\section*{Surface exchange energy of the infinite barrier model}

I use Hartree atomic units and take zero temperature and no spin polarisation. The model consists of independent electrons that move freely in the half-space $x>0$, with orbitals that vanish on the barrier plane $x=0$. Every orbital with wave number below $k_F$ holds two electrons. A uniform positive background of density $n_b$ fills $x>d$, and neutrality fixes $d$. The barrier prescribes the orbitals, and I evaluate each exchange energy on these orbitals or on their density, without a self-consistency step. All results below hold under these premises. I write $j_0(u)=\sin u/u$ and $j_1(u)=(\sin u-u\cos u)/u^2$ for the spherical Bessel functions.

\subsection*{Problem 1. Density matrix and density}

Find the spin-summed density matrix $\gamma(\mathbf r,\mathbf r')$ and the density $n(x)$.

\textbf{Solution.} The orbitals are $\sqrt2\,\sin(k_xx)\,e^{i\mathbf k_\parallel\cdot\mathbf r_\parallel}$ with $k_x>0$, and I sum over them with the measure $(dk_x/\pi)\,d^2k_\parallel/(2\pi)^2$. The product of two sines is
\[
2\sin(k_xx)\sin(k_xx')=\cos k_x(x-x')-\cos k_x(x+x').
\]
It is even in $k_x$, so I extend the integral from the half sphere to the full Fermi sphere and halve it. With $\boldsymbol\rho=\mathbf r_\parallel-\mathbf r'_\parallel$ and a factor 2 for spin,
\begin{equation}
\gamma=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,
e^{i\mathbf k_\parallel\cdot\boldsymbol\rho}
\left[e^{ik_x(x-x')}-e^{ik_x(x+x')}\right].
\end{equation}
Each term is the Fourier transform of a filled sphere. Slicing the unit sphere into discs of area $\pi(1-p^2)$, I define
\begin{equation}\label{eq:g}
g(u)=\frac{3}{4\pi}\int_{q<1}d^3q\,e^{i\mathbf q\cdot\mathbf u}
=\frac34\int_{-1}^{1}(1-p^2)\cos(pu)\,dp=\frac{3j_1(u)}{u}.
\end{equation}
The density far from the barrier has to equal that of the background, so $n_b=k_F^3/(3\pi^2)$ and
\begin{equation}\label{eq:gamma}
\gamma=n_b\left[g(k_Fa)-g(k_Fb)\right],
\end{equation}
where
\[
a=\sqrt{\rho^2+(x-x')^2},\qquad b=\sqrt{\rho^2+(x+x')^2}.
\]
Here $a$ is the distance from $\mathbf r$ to $\mathbf r'$, and $b$ is the distance from $\mathbf r$ to the mirror image of $\mathbf r'$ in the barrier. On the diagonal $a=0$ and $b=2x$, and $g(0)=1$ gives
\begin{equation}\label{eq:n}
n(x)=n_bf(y),\qquad f(y)=1-\frac{3j_1(y)}{y},\qquad y=2k_Fx .
\end{equation}
By \eqref{eq:g}, $g$ is an average of cosines with a positive weight, so $f>0$ for $y>0$. At the barrier $f=y^2/10+O(y^4)$, and far inside $g=-3\cos y/y^2+O(y^{-3})$.

\subsection*{Problem 2. Four integrals}

Show that
\begin{equation}\label{eq:ints}
\int_0^\infty g\,du=\frac{3\pi}{4},\qquad
\int_0^\infty g^2\,du=\frac{3\pi}{5},\qquad
\int_0^\infty u\,g^2\,du=\frac94,
\end{equation}
and that for $0<t\le1$
\begin{equation}\label{eq:overlap}
\int_0^\infty u^2\,g(u)\,g(tu)\,du=\frac{3\pi}{2}.
\end{equation}

\textbf{Solution.} The recurrences $j_0'=-j_1$ and $j_1'=j_0-2j_1/u$ give two antiderivatives,
\[
g=\frac32\,\frac{d}{du}\left[\mathrm{Si}(u)-j_1(u)\right],\qquad
u\,g^2=-\frac94\,\frac{d}{du}\left[j_0^2+j_1^2\right],
\]
where $\mathrm{Si}$ is the sine integral. The first bracket runs from $0$ to $\pi/2$ and the second from $1$ to $0$, which proves the first and third integrals. For the second I apply Parseval's theorem to the one-dimensional form in \eqref{eq:g}:
\[
\int_{-\infty}^{\infty}g^2\,du=2\pi\,\frac{9}{16}\int_{-1}^1(1-p^2)^2\,dp=\frac{6\pi}{5}.
\]
Since $g$ is even, half of this lies at $u>0$.

For \eqref{eq:overlap} I use the three-dimensional form. The function $g(tu)$ is the transform of a sphere of radius $t$ filled with the weight $3/(4\pi t^3)$. For $t\le1$ that sphere lies inside the unit sphere, so Parseval's theorem gives
\[
\int d^3u\,g(u)g(tu)=(2\pi)^3\,\frac{3}{4\pi}\,\frac{3}{4\pi t^3}\,\frac{4\pi t^3}{3}=6\pi^2 .
\]
The parameter $t$ cancels, and division by $4\pi$ leaves $3\pi/2$.

\subsection*{Problem 3. Background edge and bulk reference}

Locate the background edge, find the bulk exchange energy, and define the surface exchange energy.

\textbf{Solution.} Neutrality requires $\int_0^\infty(n-n_b)\,dx+n_bd=0$. With \eqref{eq:n} and \eqref{eq:ints},
\begin{equation}\label{eq:d}
d=\int_0^\infty g(2k_Fx)\,dx=\frac{3\pi}{8k_F}.
\end{equation}
The barrier therefore stands $3\pi/(8k_F)$ outside the background edge.

The Fock exchange energy of a spin-unpolarised determinant is $-\frac14\iint d^3r\,d^3r'\,\gamma^2/|\mathbf r-\mathbf r'|$. I assign to it the energy per volume
\begin{equation}\label{eq:eF}
e_{\rm F}(x)=-\frac14\int_{x'>0}d^3r'\,\frac{\gamma^2}{a}.
\end{equation}
In the uniform gas the image term is absent and $\mathbf r'$ runs over all space. The third integral in \eqref{eq:ints} then gives the bulk energies per volume and per electron,
\begin{equation}\label{eq:bulk}
e_b=-\frac{\pi n_b^2}{k_F^2}\cdot\frac94=-\frac{k_F^4}{4\pi^3},\qquad
\varepsilon_b=\frac{e_b}{n_b}=-\frac{3k_F}{4\pi}.
\end{equation}
For an exchange energy density $e(x)$ that tends to $e_b$, I define the surface exchange energy as the excess, per unit area, over the energy that the same number of electrons has in the bulk:
\begin{equation}\label{eq:sigma}
\sigma=\int_0^\infty\left[e(x)-\varepsilon_b\,n(x)\right]dx
=\int_0^\infty\left[e(x)-e_b\right]dx+e_bd .
\end{equation}
The second form follows from $\varepsilon_bn=e_b(1-g)$ and \eqref{eq:d}. Its last term is
\begin{equation}\label{eq:edge}
e_bd=-\frac{3k_F^3}{32\pi^2}.
\end{equation}

\subsection*{Problem 4. Dependence on the bulk density}

Show that $\sigma$ is proportional to $k_F^3$ for Fock exchange and for every generalised gradient approximation (GGA) of the form
\begin{equation}\label{eq:gga}
e=-\frac34\left(\frac3\pi\right)^{1/3}n^{4/3}F(s),\qquad
s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}n^{4/3}},
\end{equation}
with $F(0)=1$, provided that \eqref{eq:sigma} converges. The choice $F=1$ is the local density approximation (LDA).

\textbf{Solution.} By \eqref{eq:gamma}, changing $k_F$ to $\lambda k_F$ replaces $\gamma(\mathbf r,\mathbf r')$ by $\lambda^3\gamma(\lambda\mathbf r,\lambda\mathbf r')$ and $n(x)$ by $\lambda^3n(\lambda x)$. In \eqref{eq:eF} I take $\lambda\mathbf r'$ as the integration variable. The factor $\gamma^2$ brings $\lambda^6$, the Coulomb kernel brings $\lambda$ and the volume element brings $\lambda^{-3}$, so
\begin{equation}\label{eq:scal}
e(x)\to\lambda^4e(\lambda x).
\end{equation}
In \eqref{eq:gga} both $|\nabla n|$ and $n^{4/3}$ acquire $\lambda^4$. Thus $s$ keeps its value at corresponding points, and \eqref{eq:scal} holds again. The reference term $\varepsilon_bn$ scales in the same way, and the integral over $x$ removes one power of $\lambda$. For every exchange energy density that obeys \eqref{eq:scal} I obtain
\begin{equation}\label{eq:c}
\sigma=c\,k_F^3
\end{equation}
with a pure number $c$. The ratio of any two such surface energies is independent of the bulk density.

\subsection*{Problem 5. The local density approximation}

Compute $c_{\rm LDA}$.

\textbf{Solution.} With $F=1$ and $n=n_b$, \eqref{eq:gga} reproduces $e_b$. On the profile \eqref{eq:n} it gives $e=e_bf^{4/3}$, while $\varepsilon_bn=e_bf$. Hence
\begin{equation}\label{eq:lda}
\sigma_{\rm LDA}=\frac{k_F^4}{4\pi^3}\int_0^\infty\left(f-f^{4/3}\right)dx
=\frac{k_F^3}{8\pi^3}\,I,\qquad
I=\int_0^\infty\left(f-f^{4/3}\right)dy .
\end{equation}
The integrand is positive where $f<1$ and negative where $f>1$, and it oscillates with an amplitude that falls as $y^{-2}$. I take out the slowly decaying part by expanding in $g=1-f$:
\[
f-f^{4/3}=\frac g3-\frac{2g^2}{9}+h,\qquad h=-\frac{4g^3}{81}+O(g^4).
\]
The first equation defines $h$, and the second shows that $h=O(y^{-6})$. By \eqref{eq:ints} the two explicit terms integrate to $\pi/4-2\pi/15=7\pi/60$, so
\begin{equation}
I=\frac{7\pi}{60}+\int_0^\infty h\,dy .
\end{equation}
Quadrature up to $y=60$ gives $-0.1448$ for the remaining integral, and doubling that limit changes $I$ by less than one part in $10^4$. I find $I=0.2217$ and
\begin{equation}\label{eq:clda}
10^3\,c_{\rm LDA}=\frac{10^3\,I}{8\pi^3}=0.894.
\end{equation}

\subsection*{Problem 6. Fock exchange: the direct term}

Split the Fock surface energy according to the three terms of $\gamma^2$, and evaluate the part that contains no image.

\textbf{Solution.} Squaring \eqref{eq:gamma} gives
\[
\gamma^2=n_b^2\left[g(k_Fa)^2-2g(k_Fa)g(k_Fb)+g(k_Fb)^2\right].
\]
I call these the direct, cross and image terms. In the second form of \eqref{eq:sigma} I subtract $e_b$ from the direct term, so that
\begin{equation}\label{eq:split}
\sigma_{\rm F}=\sigma_{\rm dir}+\sigma_{\rm cross}+\sigma_{\rm im}+e_bd .
\end{equation}
The direct term has the same integrand as the bulk energy, but it lacks the region $x'<0$. The difference is
\[
\sigma_{\rm dir}=\frac{n_b^2}{4}\int_0^\infty dx\int_{x'<0}d^3r'\,\frac{g(k_Fa)^2}{a}.
\]
I now hold the vector $\mathbf r'-\mathbf r$ fixed, with length $a$ and angle $\theta$ to the outward normal. The point $\mathbf r'$ lies behind the barrier when $0<x<a\cos\theta$, so the integral over $x$ gives $a\cos\theta$ on the outward hemisphere. The factor $a$ cancels the Coulomb denominator, and $\cos\theta$ integrates to $\pi$ over that hemisphere. With \eqref{eq:overlap} at $t=1$ and $n_b^2=k_F^6/(9\pi^4)$,
\begin{equation}\label{eq:dir}
\sigma_{\rm dir}=\frac{\pi n_b^2}{4}\int_0^\infty a^2g(k_Fa)^2\,da
=\frac{\pi n_b^2}{4k_F^3}\cdot\frac{3\pi}{2}=\frac{k_F^3}{24\pi^2}.
\end{equation}

\subsection*{Problem 7. Integrals over a distance and an image distance}

For a function $\Phi(a,b)$ that makes the integral absolutely convergent, reduce
\[
M[\Phi]=\int_0^\infty dx\int_{x'>0}d^3r'\,\frac{\Phi(a,b)}{a}
\]
to an integral over $b$ and the ratio $t=a/b$.

\textbf{Solution.} I put $X=x+x'$ and $z=x-x'$, so that $dx\,dx'=\frac12\,dX\,dz$ and $|z|<X$. The integrand is even in $z$, so I keep $0<z<X$ and drop the factor $\frac12$. The integral parallel to the barrier has the measure $2\pi\rho\,d\rho$. At fixed $\rho$ I replace $z$ and $X$ by $a$ and $b$:
\[
dz=\frac{a\,da}{\sqrt{a^2-\rho^2}},\qquad
dX=\frac{b\,db}{\sqrt{b^2-\rho^2}},\qquad \rho<a<b .
\]
The factor $a$ again cancels the Coulomb denominator, and
\[
M[\Phi]=2\pi\int_0^\infty b\,db\int_0^b da\,\Phi(a,b)
\int_0^a\frac{\rho\,d\rho}{\sqrt{(a^2-\rho^2)(b^2-\rho^2)}}.
\]
The innermost integrand has the antiderivative $-\ln\big(\sqrt{a^2-\rho^2}+\sqrt{b^2-\rho^2}\big)$. Between the limits this gives
\[
\ln\frac{a+b}{\sqrt{b^2-a^2}}=\mathrm{artanh}\,\frac ab .
\]
Substituting $a=tb$ and exchanging the two remaining integrals, I arrive at
\begin{equation}\label{eq:M}
M[\Phi]=2\pi\int_0^1dt\;\mathrm{artanh}\,t\int_0^\infty db\;b^2\,\Phi(tb,b).
\end{equation}

\subsection*{Problem 8. The Fock surface energy in closed form}

Evaluate the cross and image terms, add up \eqref{eq:split}, and compare with the LDA.

\textbf{Solution.} I first check the condition of Problem 7. The function $g$ is continuous and falls as $u^{-2}$, so $|g(u)|\le C/(1+u^2)$ for some constant $C$. Therefore
\[
\int_0^\infty u^2\,|g(u)g(tu)|\,du\le C^2\int_0^\infty\frac{du}{1+t^2u^2}=\frac{\pi C^2}{2t}.
\]
Both $\mathrm{artanh}\,t$ and $(\mathrm{artanh}\,t)/t$ are integrable on $0<t<1$, so the image and cross terms converge absolutely.

For $\Phi=g(k_Fa)g(k_Fb)$ the inner integral in \eqref{eq:M} equals $3\pi/(2k_F^3)$ at every $t$, by \eqref{eq:overlap}. For $\Phi=g(k_Fb)^2$ it has the same value, by \eqref{eq:overlap} at $t=1$. The outer integral is
\[
\int_0^1\mathrm{artanh}\,t\,dt
=\frac12\Big[(1+t)\ln(1+t)+(1-t)\ln(1-t)\Big]_0^1=\ln2 .
\]
Both choices of $\Phi$ thus give $M=3\pi^2\ln2/k_F^3$. The prefactors are $+n_b^2/2$ for the cross term and $-n_b^2/4$ for the image term, so
\begin{equation}\label{eq:cross}
\sigma_{\rm cross}=\frac{\ln2}{6\pi^2}\,k_F^3,\qquad
\sigma_{\rm im}=-\frac{\ln2}{12\pi^2}\,k_F^3 .
\end{equation}
Adding \eqref{eq:dir}, \eqref{eq:cross} and \eqref{eq:edge}, I obtain
\begin{equation}\label{eq:fock}
\sigma_{\rm F}=\frac{k_F^3}{\pi^2}\left[\frac1{24}+\frac{\ln2}{6}-\frac{\ln2}{12}-\frac3{32}\right]
=\frac{8\ln2-5}{96\pi^2}\,k_F^3 .
\end{equation}
The coefficient is $10^3\,c_{\rm F}=0.575$. It is positive: the surface raises the exchange energy above that of the same electrons in the bulk. With \eqref{eq:clda},
\begin{equation}\label{eq:ratio}
\frac{\sigma_{\rm LDA}}{\sigma_{\rm F}}=\frac{12\,I}{\pi\,(8\ln2-5)}=1.55.
\end{equation}
By Problem 4 the LDA overestimates the surface exchange energy of this model by 55 per cent at every bulk density.

\subsection*{Problem 9. The condition on a GGA}

Find the condition under which \eqref{eq:gga} reproduces $\sigma_{\rm F}$. Apply it to the quadratic and the bounded enhancement factor
\begin{equation}\label{eq:forms}
F_{\rm q}=1+\mu s^2,\qquad
F_{\rm b}=1+\frac{\kappa\mu s^2}{\kappa+\mu s^2},
\end{equation}
where $\mu$ and $\kappa$ are positive. The two agree through order $s^2$, and $F_{\rm b}$ stays below $1+\kappa$.

\textbf{Solution.} On the profile \eqref{eq:n} the gradient is $2k_Fn_bf'$, with the prime denoting $d/dy$. The reduced gradient is then
\[
s=\frac{|f'|}{f^{4/3}},\qquad
f'=\frac{3\left[(3-y^2)\sin y-3y\cos y\right]}{y^4}.
\]
It tends to zero in the bulk and diverges as $y^{-5/3}$ at the barrier, so the profile samples every positive $s$. Inserting $e=e_bf^{4/3}F(s)$ in \eqref{eq:sigma} gives
\begin{equation}\label{eq:cgga}
c_{\rm GGA}=\frac{I-\Delta}{8\pi^3},\qquad
\Delta=\int_0^\infty f^{4/3}\left[F(s)-1\right]dy .
\end{equation}
An enhancement factor above 1 lowers the surface energy from its LDA value. Agreement with \eqref{eq:fock} requires
\begin{equation}\label{eq:cond}
\Delta=I-\frac{\pi}{12}\,(8\ln2-5)=0.0790.
\end{equation}
This is a single linear condition on the function $F$, and it does not contain $k_F$.

For the quadratic form $\Delta=\mu J$, where
\[
J=\int_0^\infty\frac{f'^2}{f^{4/3}}\,dy=3.47.
\]
The integral converges because its integrand behaves as $y^{-2/3}$ at the barrier and is $O(y^{-4})$ in the bulk. Condition \eqref{eq:cond} is met at $\mu=0.0228$, and the surface energy turns negative for $\mu>I/J=0.0639$.

For the bounded form I assume the model parameters $\kappa=0.8$ and $\mu=0.10$, $0.12$ and $0.22$. Quadrature gives $\Delta=0.0755$, $0.0861$ and $0.131$ in that order. I cut these integrals and $J$ at $y=60$; doubling the limit changes each by less than one part in $10^4$. The derivative
\[
\frac{\partial F_{\rm b}}{\partial\mu}=\frac{\kappa^2s^2}{(\kappa+\mu s^2)^2}
\]
is positive for $s>0$, so $\Delta$ rises continuously and strictly with $\mu$. The required value \eqref{eq:cond} lies between the first two results. At this $\kappa$ there is therefore one matching $\mu$, and it lies between $0.10$ and $0.12$. Throughout that interval the quadratic form gives a negative surface energy. The two forms meet the same condition with different values of $\mu$, so the surface exchange energy does not fix the coefficient of $s^2$ until the rest of $F$ is specified.

Where in the surface do the two forms part? The figure shows the integrand $f^{4/3}(F-1)$ of $\Delta$ for both at the same $\mu=0.10$, with $\kappa=0.8$: the curves nearly coincide inside the background, where $s$ is small, but towards the barrier the quadratic one diverges as $y^{-2/3}$ while the bounded one falls to zero. The thin electron tail outside the background edge thus accounts for most of the difference between $\Delta=0.347$ for $F_{\rm q}$ and $\Delta=0.0755$ for $F_{\rm b}$.

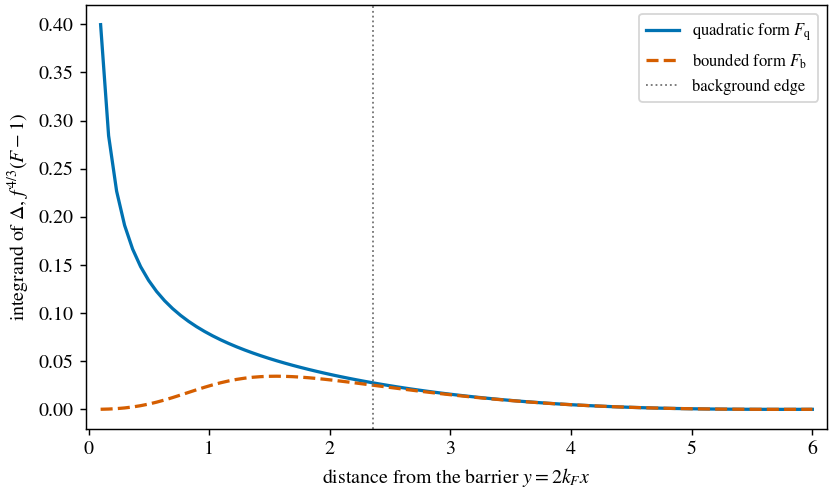

\subsection*{Problem 10. The model at the density of sodium}

Take $k_F=0.488$ bohr$^{-1}$ as the given Fermi wave number of sodium. Find the position of the barrier and the surface exchange energies of the model in SI units.

\textbf{Solution.} The density parameter is $r_s=(9\pi/4)^{1/3}/k_F=3.93$ bohr, and \eqref{eq:bulk} gives $\varepsilon_b=-3.17$ eV per electron. By \eqref{eq:d} the barrier stands $d=2.41$ bohr, or 0.128 nm, outside the background edge.

In \eqref{eq:c} I need $k_F^3=0.1162$ bohr$^{-3}$, and one hartree per square bohr is 1557 J/m$^2$. Each coefficient $c$ is therefore multiplied by 180.9 J/m$^2$. The four parts of \eqref{eq:split}, in J/m$^2$, are
\begin{align*}
\sigma_{\rm dir}&=0.7638, &
\sigma_{\rm cross}&=2.1178,\\
\sigma_{\rm im}&=-1.0589, &
e_bd&=-1.7187.
\end{align*}
Each exceeds their sum in magnitude. From \eqref{eq:fock}, \eqref{eq:lda} and \eqref{eq:cgga}, with the assumed $\kappa=0.8$ in the last three rows, I obtain:

\begin{center}
\begin{tabular}{lccc}
\hline
Exchange energy & $10^3\,c$ & $\sigma$ (J/m$^2$) & $\sigma/\sigma_{\rm F}$\\
\hline
Fock & 0.575 & 0.104 & 1\\
LDA & 0.894 & 0.162 & 1.55\\
$F_{\rm b}$, $\mu=0.10$ & 0.590 & 0.107 & 1.02\\
$F_{\rm b}$, $\mu=0.12$ & 0.547 & 0.0989 & 0.950\\
$F_{\rm b}$, $\mu=0.22$ & 0.365 & 0.0660 & 0.633\\
\hline
\end{tabular}
\end{center}

At the Fermi wave number of sodium the infinite barrier model has a Fock surface exchange energy of 0.104 J/m$^2$. The LDA, evaluated on the same density, gives 0.162 J/m$^2$, which is too high by 0.058 J/m$^2$.